# Choosing a well width for a two-level absorber

**Need.** An electron well between barriers 172 meV high is to absorb on the 1→2 transition at zero field. Growth recipes exist for widths of 20, 30 and 40 Å, each reproducible to ±1 Å. The chosen well must meet three conditions:

1. Exactly two levels lie below the barrier top.
2. Level 2 stays at least 50 meV below that top.
3. The transition energy moves by no more than 5 meV for a 1 Å error in width.

The third condition concerns a derivative that isn't plotted, but the crossings contain it.

**Model.** This is a one-band effective-mass calculation, with masses of 0.89 (well) and 0.928 (barriers) in units of the free-electron mass. Each barrier is 15 Å thick, and the wavefunction is forced to zero at its outer face.

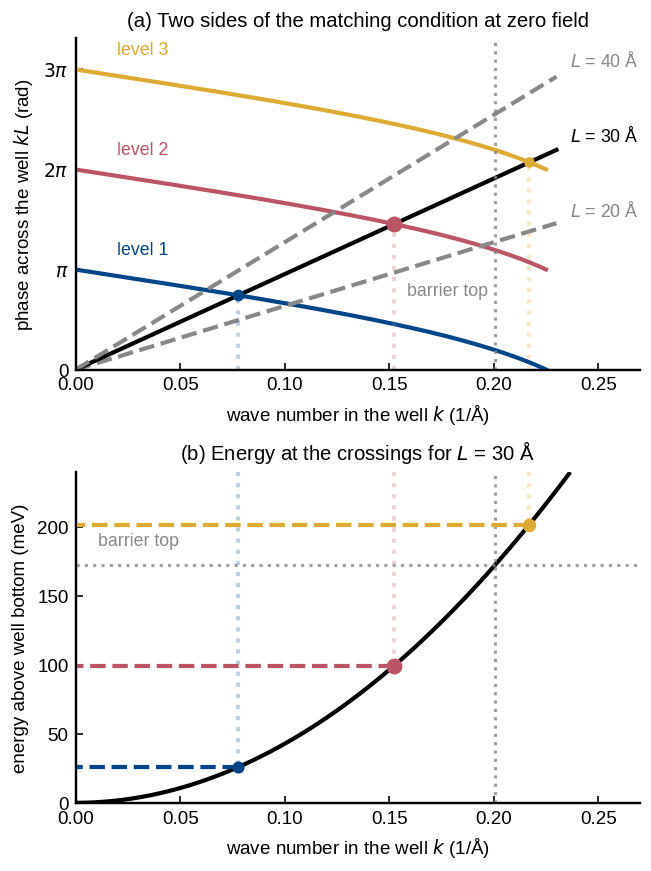

**Selecting the recipe.** In panel (a), each straight line has its well width as its slope, and allowed states sit where it meets a coloured curve. Only crossings to the left of the vertical dotted line lie below the barrier top.

The 40 Å line meets the yellow curve on the left side, so it brings in a third level. The 20 Å line has the right number of levels, but follow its crossing with the red curve down to the parabola in (b): level 2 is only about 10 meV below the barrier top. That leaves 30 Å, whose red level in (b) meets the second condition with more than 20 meV to spare.

**Estimating the width sensitivity.** Let $k$ be the wave number in the well, $L$ the width and $\varphi(k)$ the coloured curve for a given level. Differentiating $kL=\varphi(k)$, with the level energy $E\propto k^2$, gives

$$\frac{dE}{dL}=-\frac{2E}{L+p},\qquad p=-\frac{d\varphi}{dk}.$$

The downward slope $p$ is a length: the barriers make the well respond as if it were wider by that amount. Tangents at the blue and red dots give $p\approx11$ Å and $p\approx14$ Å. Take the two energies from the dashed lines in (b), and the formula yields about −1.3 meV/Å for level 1 and −4.5 meV/Å for level 2. The transition energy therefore changes by

$$\frac{d(E_2-E_1)}{dL}\approx-3.2\ \text{meV/Å}.$$

A 1 Å error uses about two thirds of the 5 meV allowance. With the same two energies but flat phase curves, $p$ would be zero and the sensitivity would be about 4.9 meV/Å, leaving almost no reserve. Barrier penetration thus removes about a third of the sensitivity, and stretches the permissible width error from about 1.0 Å to just over 1.5 Å. Most of that gain comes from the downward slope that both curves share; the red curve's extra steepness adds only a little.

**Checking the upper width limit.** A third level drops below the barrier top when the straight line passes through the point where the yellow curve meets the vertical dotted line. Divide that point's height, in radians, by its $k$: the limiting width is between 34 and 35 Å. The 30 Å recipe therefore has more than 4 Å in hand.

Part of that margin belongs to the outer boundaries. Forcing the wavefunction to zero 15 Å from the well raises the third level. If the barriers were made very thick, the threshold phase would fall to $2\pi$, and the limit would become

$$L=\frac{2\pi}{0.200\ \text{Å}^{-1}}\approx31.4\ \text{Å}.$$

The stated growth error still fits, with only about 0.4 Å beyond it.

**Choice.** Specify $L=30\pm1$ Å. The expected line shift is about ±3.2 meV, which leaves 1.8 meV of the allowance for other causes. Keep the ±1 Å tolerance even though the 15 Å barriers would permit a thicker well on level count alone: it protects the transition energy, and it keeps the two-level condition intact if the barriers are later thickened.

Timing: a run of the calculation behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
